Dear colleague,

The exposure rule for the Cl₂ step on your germanium floor rests on the assumption that the side walls of the hole take up no chlorine. Below I locate that assumption in the derivation, drop it, and obtain the first correction together with a bound on its error. In a model hole of aspect ratio 30, with the assumed surface parameters listed further on, the correction lengthens the required exposure by 8.2%. The delay caused by the hole stays bounded as long as the walls have a finite capacity, but the bound acquires a term in the square of the aspect ratio.

The model

Take a round hole of diameter d and depth L, with aspect ratio A = L/d. Let y be the height above the floor in units of L, so that y = 0 is the floor and y = 1 the mouth. The gas has temperature T, molecular mass M and mean speed v = √(8kT/(πM)), where k is Boltzmann's constant. In place of the number density n I use the impingement flux f = nv/4, which counts the molecules striking unit area in unit time. Outside the hole, at pressure p, this flux has the value F = p/√(2πMkT), and it is switched on at time t = 0.

Four premises are kept throughout.

1. Transport is by Knudsen diffusion, with the coefficient D = vd/3 applied over the whole depth. The net current density toward the floor is then J = (D/L) ∂n/∂y = (4/(3·A)) ∂f/∂y.

2. The gas is quasi-steady, meaning that the accumulation of molecules in the gas inside the hole is left out of the particle balance. At the mouth, f = F.

3. The floor holds at most K molecules of Cl₂ per unit area. Its covered fraction is θ and its uncovered fraction is u = 1 − θ. It takes up molecules at the Langmuir rate s u f per unit area, where s is the sticking probability on the bare floor. Nothing desorbs or etches during the exposure.

4. The removal step strips the covered fraction and leaves a bare floor. Each exposure therefore starts at u = 1, and the etch per cycle is θ times its saturated value. The value of u at the end of the exposure is the fractional loss of etch per cycle.

Where the assumption enters

Let w(y,t) be the number of molecules taken up per unit area of wall since the exposure began. The hole has the cross-section πd²/4 and, per unit of y, the wall area πdL. The current lost between two heights goes into the wall between them, so (πd²/4) ∂J/∂y = πdL ∂w/∂t. With the current of premise 1 this reads

∂²f/∂y² = 3·A² ∂w/∂t.   (1)

At the floor the current equals the uptake, J = s u f, and the uptake fills the floor sites. With the abbreviation β = 3·A/4, these two statements are

∂f/∂y = β s u f  and  K du/dt = −s u f,  both at y = 0.   (2)

The assumption of inert walls is the step of setting the right side of (1) to zero. The flux is then linear in y, and the conditions at the two ends fix its value at the floor as F/(1 + βsu). The second of equations (2) becomes −K du/dt = suF/(1 + βsu). Separating the variables and integrating from u = 1 gives the rule

ln(1/u) + (3sL/(4d))(1 − u) = sFt/K.   (3)

For a chosen final value of u, define two quantities with the dimension of molecules per area,

P = (K/s) ln(1/u),   G = βK(1 − u).   (4)

According to (3), the exposure needed with inert walls is t₀ = (P + G)/F. The part P/F is the time in which an open surface, A = 0, reaches the same u. The part G/F is the delay caused by the hole, which I shall call the floor delay. However small the chosen u, the floor delay stays below βK/F = (3/4)KL/(dF).

The discarded term in (1) carries the factor A², whereas the retained term in (2) carries the factor A. One power of A comes from the resistance of the hole to diffusion and is common to both. The other comes from the wall area, which is 4·A times the floor area.

Dropping the assumption

Give the walls Langmuir sites of their own, spread uniformly, with a capacity of Q molecules per unit area and a sticking probability γ on the empty wall. I take the removal step to empty these sites, so that w = 0 at the start of each exposure. The wall law is

∂w/∂t = γ(1 − w/Q) f.   (5)

Equations (1), (2) and (5) couple the flux and the two coverages in space and time. They reduce to an ordinary differential equation when written for the local dose Φ(y,t), the integral of f(y,t) over time from the start of the exposure. Since ∂Φ/∂t = f, equation (5) integrates at each height to

w(Φ) = Q[1 − exp(−γΦ/Q)].   (6)

In the same way the floor law gives u = exp(−sΦ/K) at y = 0, so the dose at the floor is the quantity P of (4).

Now integrate (1) and the first of equations (2) over time. In (1) the right side becomes 3·A²w. In (2) the time integral of s u f is the amount K(1 − u) that the floor has taken up, so the slope of the dose at the floor is G. At the mouth the dose is Ft. With primes for derivatives in y,

Φ″ = 3·A² w(Φ),   Φ(0) = P,   Φ′(0) = G,   Ft = Φ(1).   (7)

You choose the final u, which fixes the value and the slope of the dose at the floor. Integration upward then gives the dose that must be supplied at the mouth. The flux F appears in (7) through the product Ft alone, so every time below scales as 1/F, and ratios of these times do not depend on the pressure.

Integrating (7) twice from the floor gives

Φ(y) = P + Gy + Δ(y),   Δ(y) = 3·A² ∫₀ʸ (y − x) w(Φ(x)) dx.   (8)

The first two terms are the dose profile with inert walls. The additional exposure δt = t − t₀, which I shall call the wall delay, is Δ(1)/F:

δt = (3·A²/F) ∫₀¹ (1 − y) w(Φ(y)) dy.   (9)

Each molecule taken up by the wall is weighted by 1 − y, the fraction of the depth through which it had to diffuse.

The first correction

Vary the number of wall sites while keeping the capture area per site, γ/Q, fixed. Then w and Δ are both of first order in Q, and keeping Δ inside the integrand of (9) changes δt at second order. The first correction δt₁ therefore follows from inserting the profile P + Gy in (9). Introduce the pure numbers

a = γP/Q,   b = γG/Q,

so that the wall coverage on this profile is w/Q = 1 − exp(−a − by). Integration by parts gives ∫₀¹ (1 − y) exp(−by) dy = (b − 1 + exp(−b))/b², and the result is

δt₁ = τ g(a,b),   τ = (3/2)A²Q/F,   (10)

g(a,b) = 1 − 2 exp(−a) (b − 1 + exp(−b))/b².   (11)

The function g is the mean of the wall coverage with the normalised weight 2(1 − y). It therefore lies between 0 and 1 and increases with both a and b. The time τ is the wall delay for a wall that is filled from top to bottom. To first order in the number of wall sites, rule (3) is replaced by

ln(1/u) + (3sL/(4d))(1 − u) + (3/2)(sQ/K)(L/d)² g(a,b) = sFt/K.   (12)

Two limits can be read from (11). For large a the walls fill before the floor reaches its target, g tends to 1, and δt₁ tends to τ, which does not contain γ. For small a and b the walls stay nearly empty, and the expansion of (11) begins with g = a + b/3. In that limit

δt₁ = (3·A²γ/F)(P/2 + G/6),   (13)

which does not contain Q.

The error of the first correction

The uptake w is not negative, so Δ is not negative and the dose is at least P + Gy at each height. Since w increases with Φ and does not exceed Q, equation (9) gives

δt₁ ≤ δt ≤ τ.   (14)

Two further observations bound the difference δt − δt₁. First, the slope of (6) is γ exp(−γΦ/Q), which is at most γ exp(−a) for doses of P or more. Hence

w(Φ(y)) − w(P + Gy) ≤ γ exp(−a) Δ(y).

Second, the substitution x = yξ turns (8) into

Δ(y) = 3·A² y² ∫₀¹ (1 − ξ) w(Φ(yξ)) dξ.

The dose increases with height, so Φ(yξ) ≤ Φ(ξ), and therefore Δ(y) ≤ y² Δ(1) = y² F δt. Subtract the first correction from (9), insert both inequalities, and use ∫₀¹ (1 − y) y² dy = 1/12. The outcome is

0 ≤ (δt − δt₁)/δt ≤ ε,   ε = A²γ exp(−a)/4.   (15)

Writing γ = aQ/P shows that ε is proportional to a exp(−a), which has its maximum at a = 1. Whatever the sticking probability of the wall, then,

ε ≤ A²Q/(4eP),   (16)

where e is the base of the natural logarithm.

The wall delay can also be found without an expansion. Put z = γΦ/Q and m² = 3·A²γ, so that (7) becomes z″ = m²(1 − exp(−z)), with z = a and z′ = b at the floor. Multiplying by z′ and integrating once gives

z′² = b² + 2·m²[z − a + exp(−z) − exp(−a)].

The height runs from 0 to 1 while z runs from a to its value at the mouth, γFt/Q. Thus t is fixed by

∫ dz / √(b² + 2·m²[z − a + exp(−z) − exp(−a)]) = 1,   (17)

with the integral taken from a to γFt/Q. I call the δt obtained by solving (17) numerically the full wall delay.

The size of the correction at aspect ratio 30

Take Cl₂, of mass 70.9 amu, at 300 K and 0.1 Pa, which gives F = 1.81 × 10¹⁷ molecules per cm² and second. Let the target be u = 0.01. For the floor I assume a capacity K = 3.0 × 10¹⁴ cm⁻² and a sticking probability s = 0.1. For the walls I assume Q = 3.0 × 10¹² cm⁻², which is 1.0% of K, and γ = 10⁻⁴. These four values are assumed parameters, so the numbers that follow belong to this model of a germanium floor and its walls and are not measured properties of the materials.

With inert walls, β = 22.5. The open surface reaches the target after P/F = 76.5 ms, and the floor delay is G/F = 37.0 ms. Rule (3) thus asks for an exposure t₀ = 113.5 ms.

With the adsorbing walls, a = 0.461 and b = 0.223. Equation (11) gives a weighted wall coverage g = 0.413, and the delay for a filled wall is τ = 22.4 ms. The first correction is

δt₁ = 9.27 ms.

This is 8.2% of the exposure t₀ and 25% of the floor delay. The corrected exposure is t₀ + δt₁ = 122.7 ms.

By (15), the first correction falls short of the full wall delay by at most ε = 1.42% of the latter. Solving (17) gives δt = 9.38 ms, a shortfall of 1.17%, inside that bound. By (16), the shortfall stays below 1.80% for any γ at this wall capacity. The following table varies the assumed γ with all other parameters fixed.

γ | a | δt₁ (ms) | full δt (ms) | ε (%)
10⁻⁵ | 0.0461 | 1.17 | 1.17 | 0.21
10⁻⁴ | 0.461 | 9.27 | 9.38 | 1.4
3 × 10⁻⁴ | 1.38 | 17.86 | 18.05 | 1.7
10⁻³ | 4.61 | 22.30 | 22.31 | 0.23

In the last row the wall delay is within one per cent of τ, so by (14) a further increase of γ can add no more than that remainder.

The wall delay first rises in proportion to γ, along the limit (13) of nearly empty walls, and then levels off at the value for filled walls, τ = 22.4 ms. The figure shows this at aspect ratio 30, with u = 0.01, Q = 3.0 × 10¹² cm⁻² and the other parameters as above. The curves of the first correction and of the full wall delay nearly coincide, even in the bend between the two limits, since by (16) the shortfall stays below 1.80%.

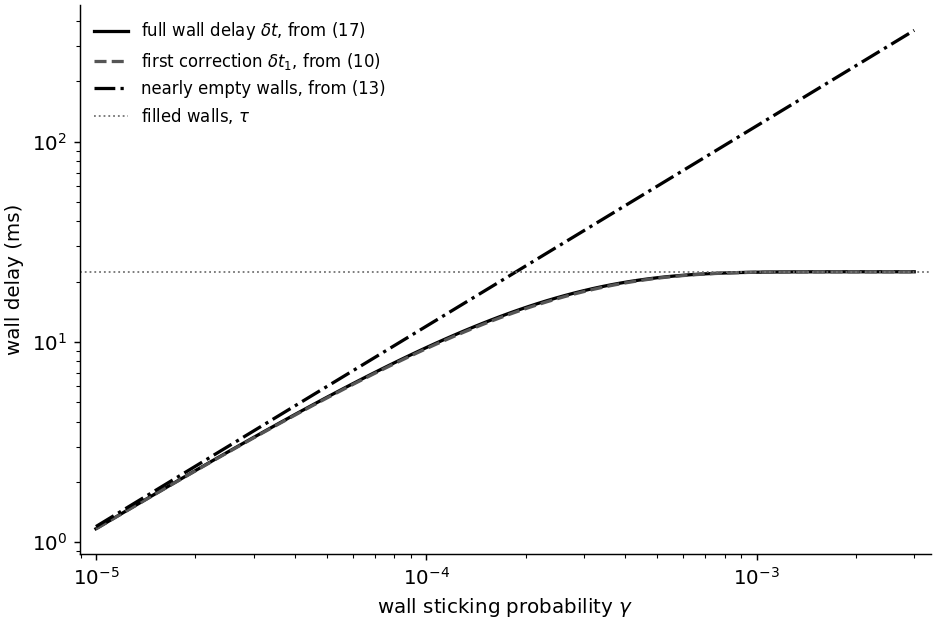

Suppose you keep the exposure at the inert-wall value t₀ although the walls adsorb with γ = 10⁻⁴. Solving (12) for u at that exposure gives u = 0.0165 in place of 0.01. An open surface exposed for the same time is left with the uncovered fraction exp(−sFt₀/K) = 0.00108. Define the depth loading as the fraction by which the etch per cycle in the hole falls below that on the open surface. It is 0.893% with inert walls and 1.55% with the adsorbing walls. The extra exposure δt brings the floor back to its target.

What remains of the bounded delay

The total delay of the hole relative to the open surface, at equal u, is G/F + δt. From G ≤ βK and (14),

G/F + δt ≤ (3/4)(A/F)(K + 2·AQ).   (18)

As u tends to zero, G tends to βK and a grows without limit, so that g tends to 1 and (14) forces δt to τ. The right side of (18) is therefore also the limit of the total delay at long exposure. In the model it is 59.8 ms, against 37.4 ms with inert walls.

Since t = P/F + G/F + δt, inequality (18) can be rearranged into a bound on the uncovered fraction,

u ≤ exp[−(sF/K)(t − βK/F − τ)].

Because the total delay tends to the right side of (18), the ratio of u to this bound tends to 1. At long exposure the loss of etch per cycle thus falls exponentially, with the rate constant sF/K of the open surface. Walls of finite capacity postpone this decay and leave no lasting loss.

The wall term in (18) is 2·AQ/K times the floor term. In this ratio the area factor 4·A is multiplied by 1/2, the mean fraction of the depth that a molecule bound for the wall has to cross. At aspect ratio 30 the two terms are equal when the wall capacity per unit area is 1.67% of that of the floor.

The bound (18) uses the finite capacity of the wall. Let Q grow without limit at fixed γ, so that the wall becomes a permanent sink with w = γΦ. Equation (7) is then linear, with the solution Φ = P cosh(my) + (G/m) sinh(my), and the exposure is

t = (P/F) cosh m + (G/F)(sinh m)/m.   (19)

Expanding (19) to order m² reproduces (13). The wall delay now contains the term (cosh m − 1)P/F, which grows as ln(1/u) and has no bound. The floor still saturates, but at long exposure u decays with the reduced rate constant sF/(K cosh m). For γ = 10⁻⁴ we have cosh m = 1.138, and at the target u the wall delay of the permanent sink is 12.2 ms.

When you may keep the inert-wall rule

Let η be the fraction of t₀ that you will tolerate as a wall delay. Either of two conditions ensures δt ≤ ηt₀. The first follows from δt ≤ τ and holds for any γ:

Q ≤ 2η(P + G)/(3·A²).

For the second, note that (6) gives w ≤ γΦ. The kernel in (8) is not negative, so each successive approximation to Φ stays at or below the corresponding one for the permanent sink, and (19) is an upper bound on t. Because (sinh m)/m ≤ cosh m, this gives t ≤ t₀ cosh m. The second condition, which holds for any Q, is therefore

γ ≤ [arcosh(1 + η)]²/(3·A²).

For η = 1% at aspect ratio 30, it is sufficient in the model to have either a wall capacity of at most 1.5 × 10¹¹ cm⁻² or a wall sticking probability of at most 7.4 × 10⁻⁶. The assumed walls meet neither condition.

How you can separate the two delays

Find the exposure at which holes of several aspect ratios reach the same fraction 1 − u of the saturated etch per cycle. Subtract the exposure at which the open surface reaches that fraction, and divide by A. Under premises 1 to 4 and the wall law (5), the result to first order is

(G/F + δt₁)/A = (3/4)K(1 − u)/F + (3/2)(Q/F) A g(a,b).   (20)

With inert walls this quotient is the same for all holes, 1.23 ms in the model. With adsorbing walls it rises with A, because a is independent of A, b is proportional to A, and g increases with b. For the assumed walls with γ = 10⁻⁴ and the same target, the values are as follows.

A | floor delay (ms) | δt₁ (ms) | quotient (20) (ms) | ε (%)
10 | 12.3 | 0.957 | 1.33 | 0.16
30 | 37.0 | 9.27 | 1.54 | 1.4
60 | 74.0 | 40.6 | 1.91 | 5.7

The first term on the right of (20) does not depend on A. Under the same premises, the floor delay therefore drops out when you subtract the quotients of two holes at the same u, and what remains is the difference of their values of δt₁/A.